# Kramer–Pesch shrinking of the vortex core

## Statement

Near the axis of a singly quantised vortex the modulus of the pair potential rises linearly, $\Delta(r)\simeq\Delta_0\,r/\xi_1$. This defines the core length $\xi_1$, with $\Delta_0$ the bulk gap at zero temperature. With the Fermi velocity $v_F$ and the Fermi wave number $k_F$, define

$$\xi_0=\frac{\hbar v_F}{\pi\Delta_0},\qquad E_F=\frac{\hbar v_Fk_F}{2},\qquad \eta=\frac{\xi_1}{\pi\xi_0},\qquad \Lambda=\ln\left(1+\frac1{2\eta}\right). \tag{1}$$

For a clean s-wave superconductor that satisfies premises P1–P4 below, the following results hold for $\eta\ll1$.

**Anomalous branch.** A quasiclassical trajectory that passes the axis at a small impact parameter $b$ carries a bound state of energy

$$E=\varepsilon_0k_Fb,\qquad \varepsilon_0=\frac{2\Delta_0\Lambda}{\pi k_F\xi_0}\,[1+O(\eta)]=\frac{\Delta_0^2\Lambda}{E_F}\,[1+O(\eta)]. \tag{2}$$

**Core length.** This branch contributes a term proportional to $1/T$ to the slope of the gap equation on the axis. The slope is self-consistent when

$$\xi_1=4\xi_0\,\frac{k_BT}{\Delta_0}\;\frac{\ln(1/\eta)-\frac12}{\Lambda}\,[1+O(\eta)]. \tag{3}$$

The ratio of the logarithms tends to 1 as $T/T_c\to0$, so that

$$\xi_1\simeq\frac{4e^{\gamma_E}}{\pi}\,\xi_0\,\frac{T}{T_c}, \tag{4}$$

where $T_c$ is the critical temperature and $\gamma_E$ is Euler's constant. The coefficient $4e^{\gamma_E}/\pi$ equals 2.27.

**End of the shrinking.** With quantised impact parameters the $1/T$ growth ends at $k_BT\approx\varepsilon_0/4$, which is $\Delta_0^2/E_F$ up to a logarithmic factor. There $\xi_1$ is $1/k_F$ up to a logarithmic factor. With a level width $\Gamma$ due to scattering, it ends at $k_BT\approx\pi\Gamma/4$.

## Premises

**P1. System.** The pairing is isotropic and weak. The Fermi surface is a cylinder parallel to the vortex, so the Fermi velocity has the fixed modulus $v_F$ and a direction angle $\theta$ in the transverse plane. There is no scattering, and the vector potential is omitted. In polar coordinates $(r,\phi)$ the pair potential is $\Psi=\Delta(r)e^{i\phi}$.

From here to the end of Step 6 the units are such that $\hbar v_F=k_B=1$. Lengths are then inverse energies, and $\eta=\Delta_0\xi_1$.

**P2. Quasiclassical dynamics.** The core length satisfies $k_F\xi_1\gg1$, and quasiparticles move on straight trajectories with a continuous impact parameter. Let $s$ be the coordinate along a trajectory and let $\omega=(2n+1)\pi T$, $n=0,1,2,\dots$, be a Matsubara energy. The Eilenberger equations are used in their Riccati form,

$$\partial_sa=\Psi-2\omega a-\Psi^*a^2,\qquad -\partial_s\bar a=\Psi^*-2\omega\bar a-\Psi\bar a^2. \tag{5}$$

The amplitude $a$ takes its bulk value at $s\to-\infty$, and $\bar a$ takes its bulk value at $s\to+\infty$. The anomalous and normal propagators are $f=2a/(1+a\bar a)$ and $g=(1-a\bar a)/(1+a\bar a)$. Differentiating $f$ and inserting (5) gives

$$\partial_sf=2\Psi g-2\omega f. \tag{6}$$

For a uniform $\Psi=\Delta_0$ the solution is $a=\bar a=A_\infty=\Delta_0/(\omega+\Omega)$, with $\Omega=\sqrt{\omega^2+\Delta_0^2}$, and $f=\Delta_0/\Omega$. This amplitude obeys

$$\omega+\Delta_0A_\infty=\Omega,\qquad \frac{2A_\infty}{1-A_\infty^2}=\frac{\Delta_0}{\omega},\qquad \frac{1+A_\infty^2}{1-A_\infty^2}=\frac{\Omega}{\omega}. \tag{7}$$

**P3. Gap equation.** With a coupling constant $\lambda$, a cutoff energy $\omega_c$ and the average $\langle\cdots\rangle$ over $\theta$,

$$\frac{\Psi}{\lambda}=2\pi T\sum_{0<\omega<\omega_c}\langle f\rangle,\qquad \frac1\lambda=\ln\frac{2\omega_c}{\Delta_0}. \tag{8}$$

The second relation is the first one for the uniform state at $T=0$, where the sum becomes $\int_0^{\omega_c}\Delta_0\,d\omega/\Omega$ with $\omega_c\gg\Delta_0$. The limit of large $\omega_c$ is taken at fixed $\Delta_0$, so that $2\omega_c\xi_1\gg1$ as well. The BCS relation $\Delta_0=\pi e^{-\gamma_E}T_c$ holds in this limit.

**P4. Profile.** The temperature is low, $2\pi T\ll\Delta_0$, and the modulus is taken from the one-parameter family

$$\Delta(r)=\Delta_0\left(1-e^{-r/\xi_1}\right). \tag{9}$$

The parameter $\xi_1$ is fixed by requiring (8) to hold to first order in $r$ at the axis. The gap equation is not imposed at finite $r$, and results (2)–(4) are statements about this family.

The symbol $O(X)$ denotes a term bounded by a constant times $X$ for small $\eta$, the constant being independent of $\eta$, $T$ and $\omega$.

## Proof

### Step 1. Coordinates and symmetry of a trajectory

The coordinate $s$ and the signed impact parameter $b$ are defined by $re^{i\phi}=e^{i\theta}(s+ib)$, that is,

$$s=r\cos(\phi-\theta),\qquad b=r\sin(\phi-\theta).$$

With $h(r)=\Delta(r)/r$ the pair potential is $\Psi=e^{i\theta}\Psi_\theta$, where

$$\Psi_\theta=h(r)\,(s+ib)=\Delta(|s|)\operatorname{sgn}s+ib\,h(|s|)+O(b^2). \tag{10}$$

The last form is the expansion in $b$ at fixed $\xi_1$. The substitutions $a\to e^{i\theta}a$ and $\bar a\to e^{-i\theta}\bar a$ remove $\theta$ from (5) and replace $\Psi$ by $\Psi_\theta$. The propagator that enters (8) is then $e^{i\theta}f(s,b)$, with one function $f(s,b)$ for all directions.

Since $\Psi_\theta(-s)=-\Psi_\theta(s)^*$, the function $-a(-s)$ satisfies the second equation of (5). It also satisfies the boundary condition for $\bar a$, because $a\to-A_\infty$ at $s\to-\infty$. Hence $\bar a(s)=-a(-s)$, and at the point of closest approach

$$f(0,b)=\frac{2a(0,b)}{1-a(0,b)^2}. \tag{11}$$

It is therefore enough to find $a$ on the incoming half of the trajectory, $x=-s\ge0$.

### Step 2. The anomalous branch

For $\omega=b=0$ the first equation of (5) is solved by $a=-1$, and (11) diverges. Put $a=-1+d$ and keep the first order in $d$, $\omega$ and $b$. For $s<0$,

$$\partial_sd=-2\Delta(|s|)\,d+2\left[\omega+ib\,h(|s|)\right].$$

Define

$$K(x)=\int_0^x\Delta(y)\,dy,\qquad L=\int_0^\infty e^{-2K}dx,\qquad J=\int_0^\infty h\,e^{-2K}dx. \tag{12}$$

The integrating factor of the linear equation is $e^{-2K(|s|)}$, and the solution that stays bounded at $s\to-\infty$ has $d(0)=2(L\omega+iJb)$. To leading order (11) equals $-1/d(0)$, so

$$f(0,b)\simeq-\frac{1}{2L\,(\omega+iE_b)},\qquad E_b=\frac JL\,b. \tag{13}$$

Under the continuation $i\omega\to E$ to real energies, (13) has a pole at $E=E_b$. This is the bound state, and $\varepsilon_0k_F=J/L$.

For the profile (9), $K=\Delta_0x-\eta\,(1-e^{-x/\xi_1})$. Thus $e^{-2K}$ equals $e^{-2\Delta_0x}$ times a factor between 1 and $e^{2\eta}$. Frullani's integral gives, for any $p>0$,

$$\int_0^\infty h\,e^{-2px}dx=\Delta_0G(p),\qquad G(p)=\ln\left(1+\frac{1}{2p\xi_1}\right), \tag{14}$$

and $G(\Delta_0)=\Lambda$. Consequently

$$L=\frac{1+O(\eta)}{2\Delta_0},\qquad J=\Delta_0\Lambda\,[1+O(\eta)]. \tag{15}$$

The ratio is $J/L=2\Delta_0^2\Lambda\,[1+O(\eta)]$. Restoring the units divides it by $\hbar v_F=\pi\Delta_0\xi_0$, which proves (2).

### Step 3. The gap equation near the axis

Expand $f(s,b)$ to first order about $s=b=0$. The angular averages needed are

$$\langle e^{i\theta}\rangle=0,\qquad \langle e^{i\theta}s\rangle=\tfrac12re^{i\phi},\qquad \langle e^{i\theta}b\rangle=-\tfrac i2re^{i\phi}.$$

The right side of (8) is thus proportional to $re^{i\phi}$. So is the left side, since $\Psi\simeq(\Delta_0/\xi_1)re^{i\phi}$. Equating the coefficients gives the condition required by P4:

$$\frac{\Delta_0}{\lambda\xi_1}=2\pi T\sum_{0<\omega<\omega_c}S(\omega),\qquad S=\tfrac12\left(\partial_sf-i\,\partial_bf\right)_{s=b=0}. \tag{16}$$

To evaluate $S$, write $a(-x,b)=-A(x)+ibB(x)$ to first order in $b$. Inserting this and (10) into (5) gives, with a prime for $d/dx$,

$$A'=2\omega A-\Delta\,(1-A^2),\qquad B'=2(\omega+\Delta A)B-h\,(1+A^2). \tag{17}$$

The solutions bounded at large $x$ satisfy

$$A(0)=\int_0^\infty\Delta\,(1-A^2)\,e^{-2\omega x}dx,\qquad B(0)=\int_0^\infty h\,(1+A^2)\,e^{-2Q}dx, \tag{18}$$

where $Q(x)=\int_0^x(\omega+\Delta A)\,dy$.

On the axis $\Psi=0$, so (6) and (11) give $\partial_sf=-2\omega f=4\omega A/(1-A^2)$. Differentiating (11) gives $\partial_bf=2iB(1+A^2)/(1-A^2)^2$. Therefore

$$S=\left[\frac{2\omega A}{1-A^2}+\frac{(1+A^2)\,B}{(1-A^2)^2}\right]_{x=0}. \tag{19}$$

### Step 4. Contribution of the branch

Insert the pole (13) into the definition of $S$. The term $\partial_sf=-2\omega f$ stays finite as $\omega\to0$, whereas the derivative with respect to $b$ gives the double pole

$$S_b=\frac{J}{4L^2\omega^2}=\frac{\Delta_0^3\Lambda}{\omega^2}\,[1+O(\eta)]. \tag{20}$$

Because $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, one has $2\pi T\sum\omega^{-2}=\pi/4T$, and

$$2\pi T\sum_{\omega>0}S_b=\frac{\pi\varepsilon_0k_F}{16LT}=\frac{\pi\Delta_0^3\Lambda}{4T}\,[1+O(\eta)]. \tag{21}$$

The origin of the factor $1/T$ appears when the sum is done before the derivative. The part of (13) that is odd in $b$ is its imaginary part, and the partial-fraction series of the hyperbolic tangent gives

$$2\pi T\sum_{\omega>0}\frac{E_b}{2L\,(\omega^2+E_b^2)}=\frac{\pi}{4L}\tanh\frac{E_b}{2T}. \tag{22}$$

Half the derivative of (22) at $b=0$ reproduces (21). The hyperbolic tangent is $1-2n_F(E_b)$, with $n_F$ the Fermi function. The branch therefore changes from filled to empty across a range of impact parameters of order $T/\varepsilon_0k_F$, and this range narrows on cooling.

### Step 5. The rest of the sum

The left side of (16) contains $1/\lambda$, which grows with the cutoff, so the rest of the sum has to be evaluated as well. This is done by bounding $A$ and treating the ranges $\omega\le\Delta_0$ and $\omega>\Delta_0$ separately.

**Bounds on the amplitude.** By (17), $A'\le0$ where $A=0$. By (17) and (7), $A'=(\Delta_0-\Delta)(1-A_\infty^2)\ge0$ where $A=A_\infty$. A solution followed inward from $x=\infty$ therefore stays in the interval $0\le A\le A_\infty$. The deviation $U=A_\infty-A$ obeys

$$U'=\left[2\omega+\Delta\,(A+A_\infty)\right]U-(\Delta_0-\Delta)(1-A_\infty^2).$$

The square bracket is positive, so the integrating factor does not exceed 1, and

$$0\le U(x)\le(1-A_\infty^2)\int_x^\infty(\Delta_0-\Delta)\,dy=(1-A_\infty^2)\,\eta\,e^{-x/\xi_1}. \tag{23}$$

The first identity of (7) then gives

$$\Omega x-Q=\int_0^x\left[(\Delta_0-\Delta)A_\infty+\Delta U\right]dy,\qquad 0\le\Omega x-Q\le\eta+\eta^2.$$

**Low energies, $\omega\le\Delta_0$.** Here $A_\infty\ge\sqrt2-1$. By (23), each of $A$, $1+A^2$ and $1-A^2$ equals its bulk value times $1+O(\eta)$, and likewise $e^{-2Q}=e^{-2\Omega x}[1+O(\eta)]$. Equations (18) and (14) give $B(0)=(1+A_\infty^2)\Delta_0G(\Omega)[1+O(\eta)]$. With (7), equation (19) becomes

$$S=\Delta_0\left[1+G(\Omega)+\frac{\Delta_0^2}{\omega^2}\,G(\Omega)\right][1+O(\eta)].$$

From the definition of $G$,

$$0\le\Lambda-G(\Omega)\le\ln\frac{\Omega}{\Delta_0}\le\frac{\omega^2}{2\Delta_0^2}.$$

Replacing $G(\Omega)$ by $\Lambda$ in the term with $1/\omega^2$ thus changes $S$ by $O(\Delta_0)$, and

$$S=S_b\,[1+O(\eta)]+O(\Delta_0\Lambda). \tag{24}$$

**High energies, $\omega>\Delta_0$.** Here $A\le A_\infty\le\Delta_0/2\omega$, so the factors $1\pm A^2$ in (18) and (19) are $1+O(\Delta_0^2/\omega^2)$. The exponent satisfies $\omega x\le Q\le\Omega x$, and the concavity of the logarithm gives $(\omega/\Omega)\,G(\omega)\le G(\Omega)\le G(\omega)$. Replacing $Q$ by $\omega x$ therefore makes a relative error of the same order. The remaining integrals are elementary, and $S=S_c\,[1+O(\Delta_0^2/\omega^2)]$ with

$$S_c=\int_0^\infty(2\omega\Delta+h)\,e^{-2\omega x}dx=\Delta_0\left[\frac{1}{1+2\omega\xi_1}+G(\omega)\right]. \tag{25}$$

The function $S_c$ is positive and decreasing, and $S_c\le\Delta_0(1+\Lambda)$ in this range. Its integral, as differentiation confirms, is

$$\int_0^\omega S_c\,d\omega'=\frac{\Delta_0}{2\xi_1}\left[2\ln(1+Z)+Z\ln\left(1+\frac1Z\right)\right],\qquad Z=2\omega\xi_1. \tag{26}$$

At $\omega=\Delta_0$, where $Z=2\eta$, this is at most $\Delta_0^2(2+\Lambda)$.

**Joining the ranges.** Apart from the relative correction $O(\eta)$ to $S_b$, replacing $S$ by $S_b+S_c$ at all energies makes four errors in $2\pi T\sum S$:

- The last term of (24) is summed over a range of width $\Delta_0$.
- The correction to (25), which is $O(\Delta_0^3\Lambda/\omega^2)$, is summed over $\omega>\Delta_0$.
- The term $S_b$ is extended to $\omega>\Delta_0$.
- The term $S_c$ is extended to $\omega\le\Delta_0$, where (26) bounds its contribution.

Each of these is $O(\Delta_0^2\Lambda)$.

Since $S_c$ is positive and decreasing, its sum differs from its integral by at most twice the integral over the first step, $0<\omega<2\pi T$. By P4 and (26) this is also $O(\Delta_0^2\Lambda)$. For $Z=2\omega_c\xi_1\gg1$ the bracket in (26) tends to $2\ln Z+1$. Adding (21) gives

$$2\pi T\sum_{0<\omega<\omega_c}S=\frac{\Delta_0}{\xi_1}\left[\ln(2\omega_c\xi_1)+\frac12\right]+\frac{\pi\Delta_0^3\Lambda}{4T}\,[1+O(\eta)]+O(\Delta_0^2\Lambda). \tag{27}$$

### Step 6. Self-consistency

Insert (27) and $1/\lambda=\ln(2\omega_c/\Delta_0)$ into (16). The cutoff cancels, because $\ln(2\omega_c/\Delta_0)-\ln(2\omega_c\xi_1)=\ln(1/\eta)$. With $\Delta_0/\xi_1=\Delta_0^2/\eta$,

$$\frac{\Delta_0^2}{\eta}\left[\ln\frac1\eta-\frac12\right]=\frac{\pi\Delta_0^3\Lambda}{4T}\,[1+O(\eta)]+O(\Delta_0^2\Lambda).$$

The last term is of relative order $\eta$ compared with the left side. Hence

$$\eta=\frac{4T}{\pi\Delta_0}\;\frac{\ln(1/\eta)-\frac12}{\Lambda}\,[1+O(\eta)]. \tag{28}$$

Multiplying by $\pi\xi_0$ and restoring $k_B$ proves (3).

The function $\eta\Lambda/[\ln(1/\eta)-\frac12]$ is continuous for small $\eta$ and tends to zero with $\eta$. Equation (28) therefore has a root that tends to zero with $T$, which agrees with the condition $\eta\ll1$ under which it was derived. By (1),

$$\frac{\ln(1/\eta)-\frac12}{\Lambda}=1+\frac{\ln2-\frac12-\ln(1+2\eta)}{\Lambda},$$

and this tends to 1. The logarithm in the slope of the branch thus cancels against the logarithm left by the high-energy terms. With $\Delta_0=\pi e^{-\gamma_E}k_BT_c$ the result is (4).

Inserting (4) into (1) gives $\Lambda=\ln(T_c/T)+O(1)$. By (2), the branch becomes logarithmically steeper as the core shrinks.

## End of the shrinking

### Discrete levels

Replace the continuous impact parameter of P2 by the Caroli–de Gennes–Matricon quantisation $k_Fb=\pm\frac12,\pm\frac32,\dots$, which applies for $k_F\xi_0\gg1$. Then $\varepsilon_0$ is the level spacing, and the levels nearest to zero lie at $\pm\varepsilon_0/2$.

For these levels the thermal factor in (22) has the modulus $\tanh(\varepsilon_0/4k_BT)$. For $4k_BT\gg\varepsilon_0$ it is linear in $1/T$, as (21) requires. For $4k_BT\ll\varepsilon_0$ it tends to 1, as does the factor of every higher level, and the occupation of the branch no longer depends on temperature.

Eliminating $\Lambda$ between (2) and (3), with the $O(\eta)$ terms dropped, gives

$$k_F\xi_1=\frac2\pi\left[\ln\frac1\eta-\frac12\right]\frac{4k_BT}{\varepsilon_0}. \tag{29}$$

The crossover $4k_BT=\varepsilon_0$ lies at $k_BT=\Delta_0^2\Lambda/4E_F$. At that temperature (29) makes $\xi_1$ equal to $1/k_F$ times a logarithmic factor.

### Level width

As an added model premise, represent scattering with a mean free path $l$ by a constant width $\Gamma=\hbar v_F/2l\ll\Delta_0$. It enters through the replacement $\omega\to\omega+\Gamma$ in the branch term (20), with the other terms unchanged. The series for the trigamma function $\psi'$ gives

$$2\pi k_BT\sum_{\omega>0}\frac1{(\omega+\Gamma)^2}=\frac{1}{2\pi k_BT}\,\psi'\!\left(\frac12+\frac{\Gamma}{2\pi k_BT}\right).$$

This takes the place of $\pi/4k_BT$ in (21). Equation (3) therefore holds with $T$ replaced by

$$T_{\rm eff}=\frac{\pi^2T}{2\,\psi'\!\left(\frac12+\Gamma/2\pi k_BT\right)}. \tag{30}$$

For $\Gamma=0$, the value $\psi'(\frac12)=\pi^2/2$ returns $T_{\rm eff}=T$. For $T\to0$, the asymptotic form $\psi'(z)\simeq1/z$ gives $k_BT_{\rm eff}\to\pi\Gamma/4$. In the approximation (4) the core length then levels off at

$$\xi_1\simeq\pi\xi_0\frac{\Gamma}{\Delta_0}=\frac{\pi^2\xi_0^2}{2l}.$$

The law (3) for the clean system accordingly requires $k_BT\gg\pi\Gamma/4$, that is,

$$l\gg l_*=\frac{\pi\hbar v_F}{8k_BT}. \tag{31}$$

## Numerical illustration

Pure niobium is represented by a model superconductor that obeys P1–P4. Its assumed parameters are a critical temperature of 9 K, a Fermi velocity of 3 × 10⁵ m/s, a Fermi wave number of 10 nm⁻¹ and a mean free path of 20 µm. The results are the model's and are not measured properties of niobium.

The temperature is 0.3 K. Equation (28) is solved for $\eta$, and the $O(\eta)$ terms are dropped throughout.

| Quantity | Source | Value |
|---|---|---|
| $\Delta_0$ | BCS relation | 1.37 meV |
| $\xi_0$ | (1) | 45.9 nm |
| $E_F$ | (1) | 0.987 eV |
| $\eta$ | (28) | 0.025 |
| $\Lambda$ | (1) | 3.0 |
| $\xi_1$ | (3) | 3.6 nm |
| $\xi_1$, limiting form | (4) | 3.5 nm |
| $\varepsilon_0$ | (2) | 0.0058 meV |

The quantities that enter the conditions for a continuous branch are $k_F\xi_1$ = 36 and $4k_BT/\varepsilon_0$ = 18, both larger than 10. Premise P3 requires the model's cutoff to lie far above $\hbar v_F/2\xi_1$ = 27 meV.

The length $l_*$ of (31) is 3.0 µm, less than a fifth of the assumed mean free path. Including the level width through (30) gives $T_{\rm eff}$ = 0.33 K and raises the core length from 3.6 nm to 4.0 nm. With or without the width, the core length of the model at $T/T_c$ = 0.033 is less than a tenth of $\xi_0$.

The temperature is varied in the figure, which shows $\xi_1$ with the model's other parameters held fixed. The clean result (3) stays close to the linear law (4), whereas the level width for $l$ = 20 µm makes the core length level off near $\pi^2\xi_0^2/2l$ = 0.52 nm. All curves assume a continuous branch, so the clean ones apply only well above the vertical line $4k_BT=\varepsilon_0$, where discrete levels would end the shrinking.

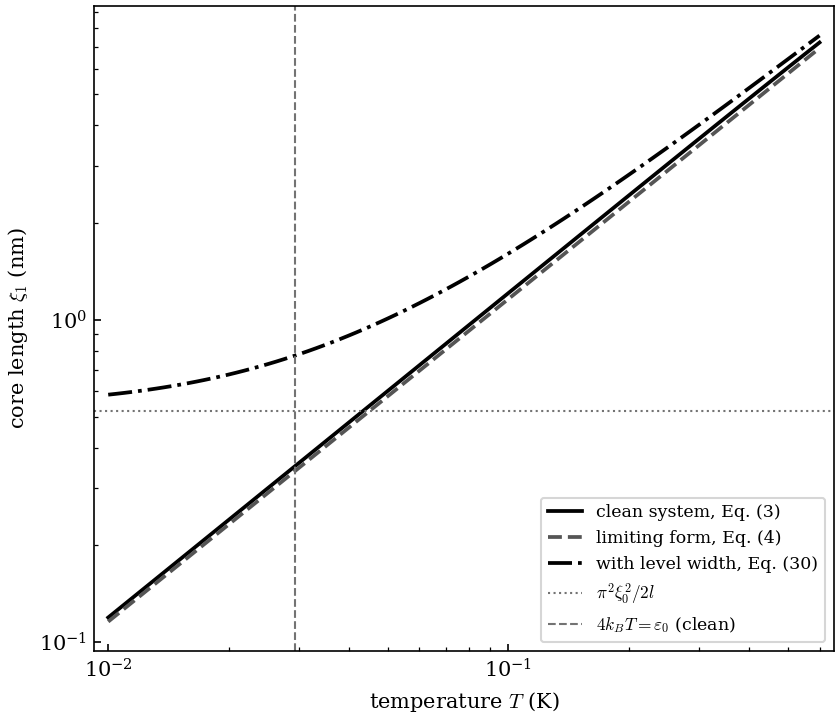

